\section*{Metallic screening of the ionic plasma mode}

\textbf{Lecturer.} We work in SI units with $e>0$. The electrons are at zero temperature in an isotropic parabolic band of mass $m$ and degeneracy $g$ (spin times valley), in $D=3$ or $D=2$ dimensions. Their density is $n=gk_F^3/6\pi^2$ or $n=gk_F^2/4\pi$ respectively, their Fermi velocity is $v_F=\hbar k_F/m$, and their Fermi energy is $E_F=mv_F^2/2$. They respond linearly and without collisions to the mean electrostatic potential; exchange and correlation are left out. The ions are treated as a continuum, and perturbations vary as $\exp(i\mathbf q\cdot\mathbf r-i\omega t)$. A charge density $e\rho$ produces a potential $\phi$ with $e\phi=V(q)\rho$, where Poisson's equation gives $V=e^2/\varepsilon_0q^2$ in three dimensions.

\subsection*{Problem 1: the bare ionic mode}

\textbf{Lecturer.} Ions of charge $Ze$, mass $M$ and density $n_i=n/Z$ interact through Coulomb forces alone. Hold the electrons rigid and find the frequency $\Omega$ of a longitudinal wave.

\paragraph{Solution.}
\textbf{Student.} A displacement $u$ along $\mathbf q$ piles up $\rho=-iqZn_iu$. The force on an ion is $-iqZe\phi=-n_iZ^2q^2Vu$. Setting it equal to $-M\Omega^2u$ gives
\begin{equation}\label{bare}
\Omega^2(q)=\frac{n_iZ^2}{M}\,q^2V(q),\qquad
\Omega^2=\Omega_p^2=\frac{n_iZ^2e^2}{\varepsilon_0M}\quad(D=3).
\end{equation}
But I distrust this. A uniform translation costs no energy, so the frequency should vanish with $q$.

\textbf{Lecturer.} That argument needs the electrons to be translated as well, and we have pinned them. One factor of $q$ comes from the piled-up charge and one from the gradient of the potential, and together they cancel the $q^{-2}$ in $V$. To obtain sound we must let the electrons move.

\subsection*{Problem 2: the electronic screening}

\textbf{Lecturer.} An electron has potential energy $-e\phi$, so the induced density is $\delta n=-\chi_0e\phi$. First-order perturbation theory gives the Lindhard function
\begin{equation}\label{lind}
\chi_0(q,\omega)=g\int\frac{d^Dk}{(2\pi)^D}\,
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}+i0},
\end{equation}
with occupations $f_{\mathbf k}$ and band energies $E_{\mathbf k}$. Find the static dielectric function for $q\ll k_F$.

\paragraph{Solution.}
\textbf{Student.} The electrons feel the ions and each other, so $e\phi=V(\rho-\delta n)$. Eliminating $\delta n$,
\begin{equation}\label{eps}
e\phi=\frac{V\rho}{\varepsilon},\qquad \varepsilon=1-V\chi_0 .
\end{equation}
For $q\ll k_F$ the energy difference is $E_{\mathbf k+\mathbf q}-E_{\mathbf k}=\hbar qv_Fx$, where $x$ is the cosine of the angle between $\mathbf k$ and $\mathbf q$. The numerator of \eqref{lind} is this difference times $\delta(E_{\mathbf k}-E_F)$. With brackets for the average over directions,
\begin{equation}\label{avg}
\chi_0=N\left\langle\frac{x}{s-x+i0}\right\rangle,\qquad s=\frac{\omega}{qv_F}.
\end{equation}
Here $N$ is the density of states at the Fermi level, including the degeneracy. Since $n\propto E_F^{D/2}$,
\begin{equation}\label{dos}
N=\frac{dn}{dE_F}=\frac{Dn}{2E_F}=\frac{Dn}{mv_F^2}.
\end{equation}
At $s=0$ the average is $-1$, so $\chi_0=-N$, and in three dimensions
\begin{equation}\label{tf}
\varepsilon(q)=1+\frac{k_{TF}^2}{q^2},\qquad k_{TF}^2=\frac{e^2N}{\varepsilon_0}.
\end{equation}
Yet \eqref{avg} depends on the ratio of $\omega$ to $q$. It has no unique value where both vanish.

\textbf{Lecturer.} Right, and the Thomas--Fermi form \eqref{tf} means $\omega\to0$ first. In that order the electrons reach equilibrium in the potential: their local Fermi energy rises by $e\phi$, and their density by $Ne\phi$. We shall have to check $s$ for each mode. In Gaussian units, replace $e^2/\varepsilon_0$ by $4\pi e^2$, so that $k_{TF}^2=4\pi e^2N$.

\subsection*{Problem 3: the Bohm--Staver velocity}

\textbf{Lecturer.} Repeat Problem 1 with static screening. Evaluate the result for a model metal with the assumed parameters $Z=1$, $M=60$ amu, $n=80$ nm$^{-3}$, $g=2$ and the free-electron mass.

\paragraph{Solution.}
\textbf{Student.} The potential, and with it the force on an ion, is divided by $\varepsilon$:
\begin{equation}\label{master}
\omega^2=\frac{\Omega^2(q)}{\varepsilon(q)}=\frac{n_iZ^2}{M}\,\frac{q^2}{1/V(q)+N}.
\end{equation}
In three dimensions this is $\Omega_p^2q^2/(q^2+k_{TF}^2)$. For $q\ll k_{TF}$ it becomes $\omega=cq$, and \eqref{dos} with $n=Zn_i$ gives the Bohm--Staver result
\begin{equation}\label{bs}
c^2=\frac{\Omega_p^2}{k_{TF}^2}=\frac{n_iZ^2}{MN}=\frac{Zm}{3M}\,v_F^2 .
\end{equation}
The model metal has $\hbar\Omega_p=31.8$ meV, $k_{TF}=17.9$ nm$^{-1}$ and $c=2690$ m/s. But $e$ has dropped out. How can a mode driven by Coulomb forces be independent of the charge?

\textbf{Lecturer.} Look at the net density, $\rho-\delta n=\rho/\varepsilon$. For small $q$ it is the fraction $q^2/k_{TF}^2$ of $\rho$. The Coulomb force ties the electrons to the ions, and the restoring force then comes from compressing the electron gas. Its kinetic energy per volume is $3nE_F/5\propto n^{5/3}$, so its bulk modulus is
\begin{equation}
B=n^2\frac{d^2}{dn^2}\left(\frac35nE_F\right)=\frac23nE_F .
\end{equation}
Divide by the ionic mass density $n_iM$ and you obtain $2ZE_F/3M$, which is \eqref{bs} again. The electrons supply the stiffness and the ions the inertia.

\subsection*{Problem 4: is static screening consistent?}

\textbf{Student.} We set $\omega=0$ in order to calculate a nonzero frequency. That looks circular.

\textbf{Lecturer.} Then keep $s$ in \eqref{avg} and find the first correction to the sound wave.

\paragraph{Solution.}
\textbf{Student.} In three dimensions $x$ is uniformly distributed between $-1$ and $1$. I write $x/(s-x)=-1+s/(s-x)$ and separate the principal value from the pole. For $0<s<1$,
\begin{equation}
\chi_0=-N\left[1-\frac s2\ln\frac{1+s}{1-s}+\frac{i\pi s}{2}\right].
\end{equation}
The logarithmic term is of order $s^2$. Replacing $N$ by $-\chi_0$ in \eqref{master}, for $q\ll k_{TF}$, and expanding the square root,
\begin{equation}
\omega=cq\left[1-\frac{i\pi s}{4}+O(s^2)\right],\qquad
s=\frac{c}{v_F}=\sqrt{\frac{Zm}{3M}} .
\end{equation}

\textbf{Lecturer.} So $s$ stays fixed as $q\to0$, because the frequency falls in proportion to $q$. The first correction is a damping, and the shift of the velocity is of second order. In the model metal $s=0.00175$, and the amplitude decays at $0.00137$ times the angular frequency. Within our premises, \eqref{bs} therefore holds for $Zm\ll M$ and $q\ll k_F,k_{TF}$.

\subsection*{Problem 5: the LO--TO splitting}

\textbf{Lecturer.} Now take a polar crystal with $n_c$ cells per unit volume, or per unit area if $D=2$. Two sublattices with Born charges $\pm Z_*e$ vibrate against each other with reduced mass $\mu$. Short-range forces give the longitudinal (LO) and transverse (TO) optical modes the same $q$-independent frequency $\omega_{TO}$. Bound electrons add a polarisation $\varepsilon_0\chi_b$ times the field along $\mathbf q$. Free carriers, neutralised by a fixed background, couple to the vibration through $\phi$ alone and leave $Z_*$, $\chi_b$ and $\omega_{TO}$ unchanged. Find $\Delta=\omega_{LO}^2-\omega_{TO}^2$.

\paragraph{Solution.}
\textbf{Student.} A transverse displacement piles up no charge, so its frequency stays $\omega_{TO}$. A longitudinal relative displacement $u$ gives $\rho=-iqn_cZ_*u$. This is Problem 1 with $n_iZ^2/M$ replaced by $n_cZ_*^2/\mu$, and the electric restoring force adds to the short-range one. The bound electrons contribute a charge density $-\varepsilon_0\chi_bq^2\phi$, which amounts to adding $-\varepsilon_0\chi_bq^2/e^2$ to $\chi_0$. Hence
\begin{equation}\label{split}
\Delta=\frac{n_cZ_*^2}{\mu}\,
\frac{q^2}{1/V+\varepsilon_0\chi_bq^2/e^2-\chi_0}.
\end{equation}
In three dimensions, with $\varepsilon_\infty=1+\chi_b$ and $\chi_0=-N$,
\begin{equation}
\Delta=\frac{n_cZ_*^2e^2}{\varepsilon_0\mu}\,
\frac{q^2}{\varepsilon_\infty q^2+k_{TF}^2}.
\end{equation}
Without carriers this is a positive constant. With carriers it vanishes as $q^2$, and no splitting survives at $q=0$. Can an arbitrarily small density really remove a finite splitting?

\textbf{Lecturer.} The two limits do not commute. At fixed $q$ the static integral \eqref{lind} tends to zero with $n$, and the insulator's splitting returns. At fixed $n$, the limit $q\to0$ gives zero.

\textbf{Student.} And the argument of Problem 4 fails here. The frequency stays finite, so $s$ grows without bound as $q\to0$.

\textbf{Lecturer.} Agreed. With the static $\chi_0$, the quantity $\omega_{TO}^2+\Delta$ is an eigenvalue of the adiabatic dynamical matrix: the mass-weighted second derivative of the electronic ground-state energy, which static density functional perturbation theory evaluates. The vanishing we have just found is a statement about that matrix. Problem 8 compares it with the oscillation frequency for a sheet.

\subsection*{Problem 6: a sheet and its gate}

\textbf{Lecturer.} Confine ions and electrons to a sheet of zero thickness in a medium of constant relative permittivity $\kappa$. An ideal metal gate lies parallel to it at distance $d$. Find $V$ and the static $\varepsilon$, and repeat Problem 3.

\paragraph{Solution.}
\textbf{Student.} Without the gate, Poisson's equation is $(q^2-\partial_z^2)\phi=e\rho\,\delta(z)/\varepsilon_0\kappa$, with the decaying solution $\phi=e\rho\exp(-q|z|)/2\varepsilon_0\kappa q$. The gate adds an opposite image charge at distance $2d$, so in the sheet
\begin{equation}\label{kernel}
V(q)=\frac{e^2h(q)}{2\varepsilon_0\kappa q},\qquad h(q)=1-\exp(-2qd).
\end{equation}
For $q\ll k_F$ I can use $\chi_0=-N$ again, with $N=gm/2\pi\hbar^2$.

\textbf{Lecturer.} In two dimensions you can extend that range. At $\omega=0$, shift the integration variable in the second term of \eqref{lind}; the two terms become equal. The remaining angular integral is the principal value of $\int_0^{2\pi}d\theta/(q^2+2kq\cos\theta)$, which is $2\pi/(q\sqrt{q^2-4k^2})$ for $k<q/2$ and zero for $k>q/2$. For $q\le2k_F$ all contributing states are occupied, and
\begin{equation}
\chi_0(q,0)=-\frac{2gm}{\pi\hbar^2q}\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}
=-\frac{gm}{2\pi\hbar^2}=-N .
\end{equation}
Throughout that range,
\begin{equation}\label{eps2}
\varepsilon(q)=1+\frac{q_{TF}}{q}\,h(q),\qquad q_{TF}=\frac{e^2N}{2\varepsilon_0\kappa}.
\end{equation}
For a remote gate, $qd\gg1$, this becomes $\varepsilon=1+q_{TF}/q$.

\textbf{Student.} That diverges more weakly than \eqref{tf}. Surely it is too weak to make the mode acoustic.

\textbf{Lecturer.} The bare mode is softer too: with $h=1$, equation \eqref{bare} gives $\Omega^2\propto q$. In \eqref{master} all we need is $1/V\to0$. With $d\to\infty$ and $n=Zn_i$,
\begin{equation}\label{bs2}
\omega^2=\frac{c_2^2q^2}{1+q/q_{TF}},\qquad
c_2^2=\frac{n_iZ^2}{MN}=\frac{Zm}{2M}\,v_F^2 .
\end{equation}
The $3$ of \eqref{bs} was the dimension. At finite $d$, however, $V$ tends to the constant $e^2d/\varepsilon_0\kappa$, so that $NV\to2q_{TF}d$ and
\begin{equation}\label{gate}
\lim_{q\to0}\frac{\omega^2}{q^2}=c_2^2\,\frac{2q_{TF}d}{1+2q_{TF}d}.
\end{equation}
The gate takes over part of the screening, the electrons are compressed less, and the sound is slower.

\subsection*{Problem 7: a gated MoS$_2$ monolayer}

\textbf{Lecturer.} Model the layer as a triangular lattice with one MoS$_2$ unit per cell, so that $n_c=2/(\sqrt3a^2)$. For $a$ take the compiled bulk value $3.16$ \AA{} (listed by arXiv:1605.07067). In the optical mode, Mo moves in the plane against both S atoms. With masses of $95.95$ and $32.06$ amu, $\mu=2M_{\rm Mo}M_{\rm S}/(M_{\rm Mo}+2M_{\rm S})=38.4$ amu.

The remaining parameters are assumed, so the results belong to the model: $m=0.5\,m_e$, $g=4$, $n=0.5$ nm$^{-2}$, $\kappa=10$, $d=5$ nm, $Z_*=1$, $\hbar\omega_{TO}=50$ meV, and a sheet susceptibility $\chi_b=8$ nm. Find where the Bohm--Staver term appears, and calculate the adiabatic splitting.

\paragraph{Solution.}
\textbf{Student.} Why not put the mass of a cell into \eqref{bs2} and call that the sound velocity?

\textbf{Lecturer.} Because \eqref{bs2} assumed that the moving ions carry the charge that neutralises the electrons. Here that charge sits on the gate. The Born charges of a cell sum to zero, so displacing whole cells produces no $\rho$ in this model. The vibration that carries charge is the optical one.

\textbf{Student.} Then I insert \eqref{kernel} and $\chi_0=-N$ into \eqref{split}. For $q\le2k_F$,
\begin{equation}\label{mono}
\Delta=\frac{Sq\,h}{1+(rq+q_{TF}/q)\,h},\qquad
S=\frac{n_cZ_*^2e^2}{2\varepsilon_0\kappa\mu},\qquad r=\frac{\chi_b}{2\kappa}.
\end{equation}
An empty band is described by setting $q_{TF}=0$. But $\Delta\le Sq$ in either case. There is no splitting at $q=0$ for the carriers to remove!

\textbf{Lecturer.} Correct: in an ungated sheet they change the power of $q$ in the adiabatic splitting. With no gate and no carriers, $\Delta\to Sq$, and the LO branch leaves $\omega_{TO}$ with the finite slope $S/2\omega_{TO}$. With carriers and no gate,
\begin{equation}\label{cstar}
\Delta\to c_*^2q^2,\qquad c_*^2=\frac{S}{q_{TF}}=\frac{n_cZ_*^2}{\mu N}.
\end{equation}
This is the Bohm--Staver expression with the optical mode's charge and mass. It sets the curvature of the branch, whose slope at $q=0$ is now zero. It is independent of $\kappa$ and $\chi_b$, and also of $n$, because $N$ is constant. With the gate,
\begin{equation}\label{curv}
\Delta\to\frac{2Sd}{1+2q_{TF}d}\,q^2=c_*^2q^2\,\frac{2q_{TF}d}{1+2q_{TF}d},
\end{equation}
with the same factor as in \eqref{gate}. For an empty band the first form gives $2Sdq^2$, so the gate by itself also removes the linear term.

\textbf{Student.} The model has $k_F=1.25$ nm$^{-1}$, $q_{TF}=3.78$ nm$^{-1}$ and $r=0.400$ nm. Without gate or carriers, the initial slope of the LO energy is $\hbar S/2\omega_{TO}=0.114$ meV\,nm. The Bohm--Staver coefficient is $c_*=2640$ m/s, and the gate lowers it to $2600$ m/s. From \eqref{mono}, the splittings $\hbar(\sqrt{\omega_{TO}^2+\Delta}-\omega_{TO})$ in meV are as follows, all at $q<2k_F$.

\begin{center}
\begin{tabular}{cccc}
\hline
$q$ (nm$^{-1}$) & no gate, empty band & gate, empty band & gate and carriers\\
\hline
$0.1$ & $0.0109$ & $0.00701$ & $2.89 \times 10^{-4}$\\
$0.5$ & $0.0474$ & $0.0471$ & $0.00649$\\
$1.0$ & $0.0812$ & $0.0812$ & $0.0220$\\
\hline
\end{tabular}
\end{center}

\subsection*{Problem 8: can the carriers follow the monolayer's vibration?}

\textbf{Student.} My objection from Problem 5 still stands. Is the last column a difference of oscillation frequencies?

\textbf{Lecturer.} Evaluate \eqref{avg} in two dimensions and decide. Work to first order in $\Delta$, which allows you to put $\omega=\omega_{TO}$ in $\chi_0$.

\paragraph{Solution.}
\textbf{Student.} Now $x=\cos\theta$ with $\theta$ uniformly distributed. For $s>1$, $\langle1/(s-x)\rangle=1/\sqrt{s^2-1}$. Continued through the upper half plane to $s<1$, this becomes $-i/\sqrt{1-s^2}$. Thus, for $q\ll k_F$,
\begin{equation}
\chi_0=
\begin{cases}
-N\left(1+is/\sqrt{1-s^2}\right), & 0\le s<1,\\[2pt]
N\left(s/\sqrt{s^2-1}-1\right), & s>1,
\end{cases}
\end{equation}
where $s=q_0/q$ and $q_0=\omega_{TO}/v_F$. The static value is recovered for $q_0\ll q\ll k_F$. In the model $q_0=0.262$ nm$^{-1}$, and the ends of this interval are in the ratio $k_F/q_0=2E_F/\hbar\omega_{TO}=4.79$. The first row of the table lies below $q_0$, where $\chi_0$ even has the opposite sign. Its last entry measures an adiabatic force constant and does not give the oscillation frequency.

\textbf{Lecturer.} Now take $q\to0$ at that fixed frequency.

\textbf{Student.} For large $s$, $\chi_0\to N/2s^2=nq^2/m\omega_{TO}^2$. With the gate, $V\chi_0\to q_{TF}d\,(q/q_0)^2$, which tends to zero. The carriers drop out of \eqref{split}, and $\Delta\to2Sdq^2$, as for the empty band.

\textbf{Lecturer.} So the gated monolayer has no LO--TO splitting at $q=0$ with either response. In its adiabatic dynamical matrix, Bohm--Staver screening divides the coefficient of $q^2$ by $1+2q_{TF}d$, which is $38.8$ in our model. The oscillating lattice acquires the static screening of \eqref{mono} for $q_0\ll q\ll k_F$, where an electron at the Fermi velocity outruns the wave.

The splitting, linear in $q$ at long wavelengths without gate or carriers, becomes quadratic for $q\ll1/2d$ once the gate is present, and static screening by the carriers lowers that parabola by the factor $38.8$. The curves show $\hbar(\sqrt{\omega_{TO}^2+\Delta}-\omega_{TO})$ from \eqref{mono} on logarithmic axes, for $q<2k_F$ and the parameters of Problem 7, among them $d=5$ nm and, with carriers, $q_{TF}=3.78$ nm$^{-1}$. To the left of $q_0$ the lowest curve measures only an adiabatic force constant: as $q\to0$, the splitting of the oscillation frequencies approaches the curve for the gate and an empty band.

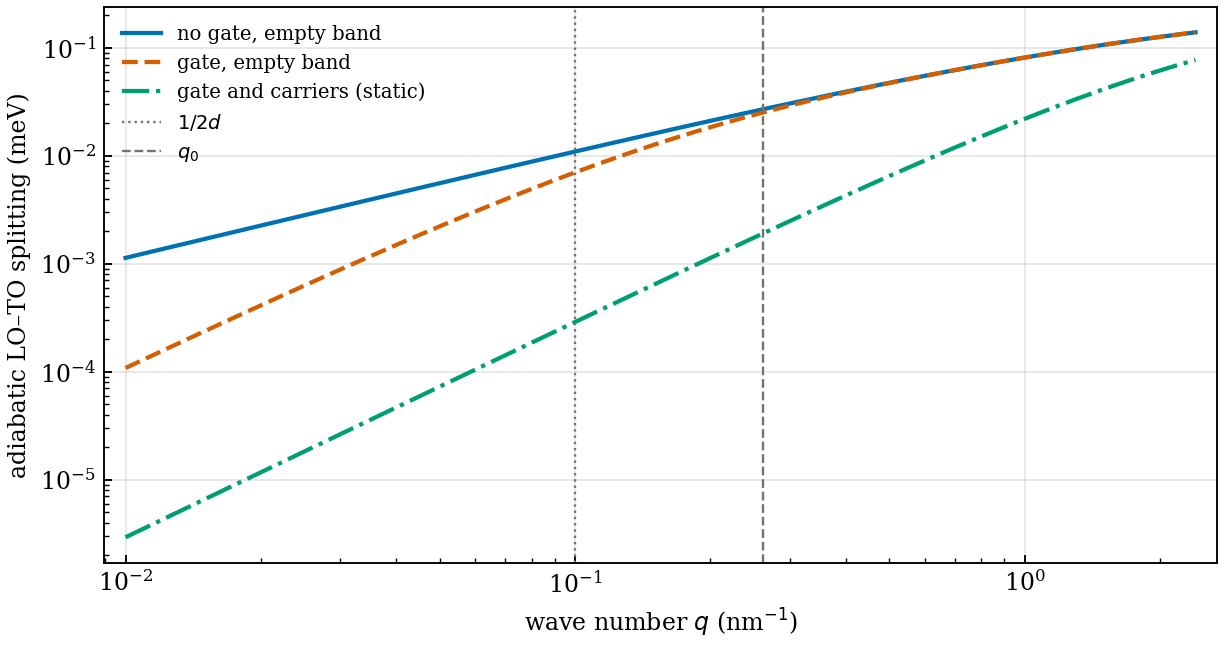

